\section*{Question}

A conduction electron of wave number $k$ in a model metal line meets an impurity pair whose potential $V(\mathbf r)$ is not spherical. Show that its scattering is described by eigenphases $\eta_j$, with
\begin{equation}
S^\dagger S=1,\qquad S\,w_j=e^{2i\eta_j}w_j,
\label{eq:eig}
\end{equation}
\begin{equation}
\bar\sigma=\frac{\pi}{k^2}\,\mathrm{Tr}\left[(1-S)(1-S)^\dagger\right]=\frac{4\pi}{k^2}\sum_j\sin^2\eta_j,
\label{eq:sigma}
\end{equation}
\begin{equation}
\Delta N(E)=\frac{1}{2\pi i}\,\mathrm{Tr}\ln S=\frac1\pi\sum_j\eta_j .
\label{eq:dn}
\end{equation}
Here $\bar\sigma$ is the total cross section averaged over the orientation of the pair, and $\Delta N(E)$ is the change, per spin, in the number of states below $E=\hbar^2k^2/2m$. Give two derivations, state what each assumes, and evaluate a model.

\section*{Premises and conventions}

The electron is free outside the impurity, scatters elastically and keeps its spin. The index $L=(l,m)$ labels real orthonormal spherical harmonics $Y_L$. Passing to complex harmonics is a unitary change of basis within each $l$, so it leaves traces and eigenvalues unchanged.

The potential acts on the finite set of waves with $l\le l_{\max}$; higher waves stay free. With $\psi=\sum_L r^{-1}u_L(r)Y_L$, the radial equations are
\begin{equation}
-u_L''+\frac{l(l+1)}{r^2}u_L+\sum_{L'}U_{LL'}(r)\,u_{L'}=k^2u_L,\qquad
U_{LL'}=\frac{2m}{\hbar^2}\int Y_LVY_{L'}\,d\Omega .
\label{eq:radial}
\end{equation}
The matrix $U$ is real, symmetric and zero beyond a finite radius. It is bounded, or it is a shell $-\Lambda\,\delta(r-a)$ with a real symmetric matrix $\Lambda$.

Beyond the potential, at large $r$, a regular solution has the form
\begin{equation}
u_L\to A_Le^{-i(kr-l\pi/2)}-B_Le^{i(kr-l\pi/2)},\qquad B=SA .
\label{eq:asym}
\end{equation}
Free motion has $B=A$, hence $S=1$.

Each $\eta_j$ is defined modulo $\pi$. The branch is fixed by following the phases continuously in $E$, starting from $\sum_j\eta_j=\pi N_b$ at $E\to0^+$, where $N_b$ is the number of bound states per spin. The logarithm in \eqref{eq:dn} means $\mathrm{Tr}\ln S=2i\sum_j\eta_j$ on this branch. No bound state or resonance lies exactly at $E=0$.

\section*{Derivation I: waves, flux and a large sphere [8 marks]}

\textbf{Unitarity.} For two regular solutions $u,v$ at the same real $k$, equation \eqref{eq:radial} gives
\begin{equation}
\frac{d}{dr}\left(u^\dagger v'-u'^\dagger v\right)=0 .
\end{equation}
A shell leaves the bracket continuous, because the derivative jumps by $-\Lambda u$ and $\Lambda$ is symmetric. The bracket vanishes at $r=0$, so it vanishes everywhere. Setting $v=u$ and inserting \eqref{eq:asym} gives
\begin{equation}
A^\dagger A=B^\dagger B .
\label{eq:flux}
\end{equation}
If $A=0$, then $B=0$; the solution vanishes outside the potential and therefore, by uniqueness for the linear equations, everywhere. The map from regular solutions to $A$ is thus one-to-one between spaces of equal finite dimension, so $S$ exists. Equation \eqref{eq:flux} holds for every $A$, which means $S^\dagger S=1$. A finite unitary matrix has orthonormal eigenvectors $w_j$ and eigenvalues of modulus one, which is \eqref{eq:eig}.

For $A=w_j$ the wave outside is
\begin{equation}
u_L\to-2i\,e^{i\eta_j}(w_j)_L\sin\left(kr-\tfrac{l\pi}{2}+\eta_j\right).
\label{eq:channel}
\end{equation}
All its partial waves share one phase shift.

\textbf{Cross section.} The plane wave along $\hat{\mathbf k}$ is
\begin{equation}
e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_L i^l j_l(kr)\,Y_L(\hat{\mathbf r})\,Y_L(\hat{\mathbf k}),
\qquad j_l(kr)\to\frac{\sin(kr-l\pi/2)}{kr}.
\end{equation}
Comparison with \eqref{eq:asym} gives $A_L=(2\pi i/k)\,i^lY_L(\hat{\mathbf k})$. The scattered outgoing part is $-(S-1)A$, so the amplitude multiplying $e^{ikr}/r$ is
\begin{equation}
f(\hat{\mathbf n},\hat{\mathbf k})=\frac{2\pi}{ik}\sum_{LL'}(-i)^l\,i^{l'}\,Y_L(\hat{\mathbf n})\,(S-1)_{LL'}\,Y_{L'}(\hat{\mathbf k}).
\label{eq:f}
\end{equation}
Averaging over the orientation of the pair is the same as averaging over $\hat{\mathbf k}$ with the pair fixed. Orthonormality in both directions removes the factors of modulus one:
\begin{equation}
\bar\sigma=\frac1{4\pi}\int\!\!\int|f|^2\,d\Omega_n\,d\Omega_k
=\frac1{4\pi}\,\frac{4\pi^2}{k^2}\sum_{LL'}\left|(S-1)_{LL'}\right|^2 .
\end{equation}
The double sum is the trace in \eqref{eq:sigma}. In the eigenbasis each term is $|1-e^{2i\eta_j}|^2=4\sin^2\eta_j$, which gives the second form.

\textbf{Counting states.} Enclose the system in a sphere of large radius $R$ and impose
\begin{equation}
u_L(R)=0\ \ (l\ \text{even}),\qquad u_L'(R)=0\ \ (l\ \text{odd}).
\end{equation}
These conditions make $u^\dagger v'-u'^\dagger v$ vanish at $R$, so the Hamiltonian stays self-adjoint. Write $A=\sum_jc_jw_j$ and use \eqref{eq:channel}. For either parity of $l$, the condition becomes, apart from a nonzero factor depending on $L$,
\begin{equation}
\sum_jc_j\,e^{i\eta_j}(w_j)_L\sin(kR+\eta_j)=0 .
\end{equation}
The $w_j$ are linearly independent, hence each channel with $c_j\neq0$ obeys
\begin{equation}
kR+\eta_j(k)=n\pi .
\label{eq:quant}
\end{equation}
The corrections to \eqref{eq:asym} at $r=R$ vanish as $R\to\infty$ at fixed $k>0$. The smoothed number of levels per unit $k$ is therefore $(R+d\eta_j/dk)/\pi$, against $R/\pi$ without the impurity. Subtraction gives
\begin{equation}
\frac{d\,\Delta N}{dk}=\frac1\pi\sum_j\frac{d\eta_j}{dk}.
\end{equation}
Just above threshold the displaced states are the bound ones, $\Delta N(0^+)=N_b$. Integration from there, with the stated branch, yields \eqref{eq:dn}.

\section*{Derivation II: resolvents and determinants [8 marks]}

\textbf{Unitarity.} Let $H=H_0+V$, $G_0^\pm=(E\pm i0-H_0)^{-1}$ and $T=V+VG_0^+T$. Then $T^\dagger=V+T^\dagger G_0^-V$. Evaluating $(1+T^\dagger G_0^-)V(1+G_0^+T)$ from either side gives
\begin{equation}
T-T^\dagger=T^\dagger\left(G_0^+-G_0^-\right)T .
\label{eq:tt}
\end{equation}
Let the columns of $W$ be the energy-normalised free waves
\begin{equation}
|E,L\rangle=\sqrt{\frac{2mk}{\pi\hbar^2}}\;j_l(kr)\,Y_L,\qquad
WW^\dagger=\delta(E-H_0)=-\frac{G_0^+-G_0^-}{2\pi i}.
\end{equation}
With $t=W^\dagger TW$, equation \eqref{eq:tt} becomes $t-t^\dagger=-2\pi i\,t^\dagger t$. The on-shell matrix $S=1-2\pi i\,t$ then satisfies
\begin{equation}
S^\dagger S=1-2\pi i\,(t-t^\dagger)+4\pi^2t^\dagger t=1 ,
\end{equation}
which gives \eqref{eq:eig}.

\textbf{Cross section.} The amplitude is $f=-(m/2\pi\hbar^2)\langle\mathbf k'|T|\mathbf k\rangle$ for plane waves of unit amplitude. Expanding these in the states $|E,L\rangle$ gives
\begin{equation}
f(\hat{\mathbf n},\hat{\mathbf k})=-\frac{4\pi^2}{k}\sum_{LL'}(-i)^l\,i^{l'}\,Y_L(\hat{\mathbf n})\,t_{LL'}\,Y_{L'}(\hat{\mathbf k}).
\end{equation}
The optical theorem, valid for elastic scattering by a Hermitian $V$, states $\sigma(\hat{\mathbf k})=(4\pi/k)\,\mathrm{Im}f(\hat{\mathbf k},\hat{\mathbf k})$. Its average over $\hat{\mathbf k}$, with $t=(1-S)/(2\pi i)$, is
\begin{equation}
\bar\sigma=\frac{2\pi}{k^2}\,\mathrm{Re}\,\mathrm{Tr}(1-S)=\frac{2\pi}{k^2}\sum_j(1-\cos2\eta_j)=\frac{4\pi}{k^2}\sum_j\sin^2\eta_j .
\end{equation}
Unitarity gives $\mathrm{Tr}[(1-S)(1-S)^\dagger]=2\,\mathrm{Re}\,\mathrm{Tr}(1-S)$, so the trace form in \eqref{eq:sigma} follows as well.

\textbf{Counting states.} Define $D(z)=\det[1-G_0(z)V]$, with $G_0(z)=(z-H_0)^{-1}$ and $G(z)=(z-H)^{-1}$. From $G_0'=-G_0^2$ and $G=(1-G_0V)^{-1}G_0$,
\begin{equation}
\frac{d}{dz}\ln D=\mathrm{Tr}\left[(1-G_0V)^{-1}G_0^2V\right]=\mathrm{Tr}(G-G_0).
\end{equation}
The change in the density of states is $-\pi^{-1}\,\mathrm{Im}\,\mathrm{Tr}(G-G_0)$ at $E+i0$. Since $D\to1$ as $E\to-\infty$, integration gives
\begin{equation}
\Delta N(E)=-\frac1\pi\arg D(E+i0).
\label{eq:argd}
\end{equation}
Each bound state contributes a simple zero of $D$ and raises \eqref{eq:argd} by one, degenerate states being counted separately. Because $D(0)\neq0$, the value just above threshold is $N_b$.

The link to $S$ uses $\det(1-XY)=\det(1-YX)$ and $T=V(1-G_0^+V)^{-1}$:
\begin{equation}
\det S=\det\left[1+(G_0^+-G_0^-)T\right]=\frac{\det(1-G_0^-V)}{\det(1-G_0^+V)}=e^{-2i\arg D(E+i0)} .
\end{equation}
Hence $\sum_j\eta_j=-\arg D(E+i0)$ modulo $\pi$. Both sides are continuous for $E>0$ and equal $\pi N_b$ at threshold, so they are equal. Equation \eqref{eq:argd} then becomes \eqref{eq:dn}.

\section*{What each route assumes [4 marks]}

Both routes use the stated premises: elastic scattering, a Hermitian finite-range potential, finitely many coupled waves and no state at zero energy.

\begin{itemize}
\item Derivation I also assumes that the smoothed level count has a limit as $R\to\infty$, and takes $\Delta N(0^+)=N_b$ as its starting value. It uses neither $T$ nor a determinant.
\item Derivation II also assumes that the determinants and the trace of $G-G_0$ exist, that their boundary values on the real axis exist, and that $D\to1$ at large negative energy. It uses the optical theorem, but no enclosing sphere, and it obtains the threshold value from $D(0)\neq0$.
\end{itemize}

\section*{Evaluation for a model impurity pair [5 marks]}

Let the pair act on $l\le1$ through the shell
\begin{equation}
\frac{2m}{\hbar^2}V=-(\lambda_0+\lambda_1\cos\theta)\,\delta(r-a).
\end{equation}
The assumed parameters are a Fermi wave number $k_F$ of 13 nm$^{-1}$, a radius $a$ of 0.15 nm, and strengths $\lambda_0$ of 3 nm$^{-1}$ and $\lambda_1$ of 6 nm$^{-1}$. In the order $s,p_z,p_x,p_y$,
\begin{equation}
\Lambda=\begin{pmatrix}\lambda_0&\lambda_1/\sqrt3&0&0\\ \lambda_1/\sqrt3&\lambda_0&0&0\\0&0&\lambda_0&0\\0&0&0&\lambda_0\end{pmatrix}.
\end{equation}
Let $J$ and $N$ be diagonal, with entries $ka\,j_l(ka)$ and $-ka\,y_l(ka)$. The free radial resolvent $(k^2+i0-h_l)^{-1}$, where $h_l=-d^2/dr^2+l(l+1)/r^2$, has the shell element $-J_l(N_l+iJ_l)/k$. Derivation II then gives
\begin{equation}
S=1+\frac{2i}{k}J\Lambda\left[1-\frac1kJ(N+iJ)\Lambda\right]^{-1}J=\frac{1+iK}{1-iK},
\end{equation}
\begin{equation}
K=\frac1kJ\Lambda\left[1-\frac1kJN\Lambda\right]^{-1}J .
\end{equation}
The matrix $K$ is real and symmetric, and its eigenvalues are $\tan\eta_j$.

A bound state with decay constant $\kappa$ needs $\det[g(\kappa)^{-1}-\Lambda]=0$, where $g$ is the diagonal shell element of $(h_l+\kappa^2)^{-1}$. The entries of $g^{-1}$ grow with $\kappa$ from $(2l+1)/a$. For the assumed strengths $g(0)^{-1}-\Lambda$ is positive definite, so $N_b=0$ and the phases start from zero.

The plot below shows the contributions $\eta_j/\pi$ and their sum $\Delta N$ for wave numbers up to $k_F$, with $a=$ 0.15 nm, $\lambda_0=$ 3 nm$^{-1}$ and $\lambda_1=$ 6 nm$^{-1}$ held fixed. The largest contribution, from a mixed $s$-$p_z$ channel, passes through a maximum and then falls. The equal $p_x$ and $p_y$ contributions keep growing, so that $\Delta N$ levels off towards $k_F$.

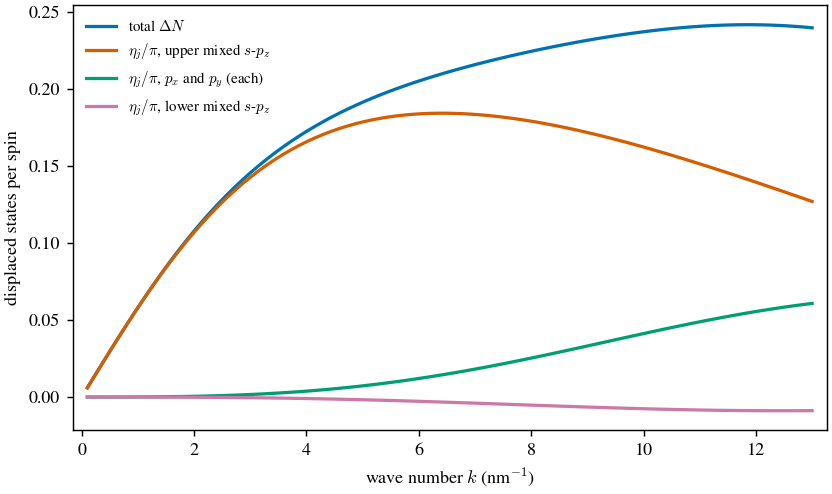

At $k_F$ the eigenphases are -0.028, 0.191, 0.191 and 0.399 rad. Following $\arg D$ continuously from low $k$ gives the same sum, which confirms the branch. The results of the model are
\begin{itemize}
\item orientation-averaged cross section: $\bar\sigma=$ 1.66 \AA$^2$;
\item displaced states per spin below the Fermi energy: $\Delta N=$ 0.240;
\item displaced states for both spins: $2\Delta N=$ 0.479.
\end{itemize}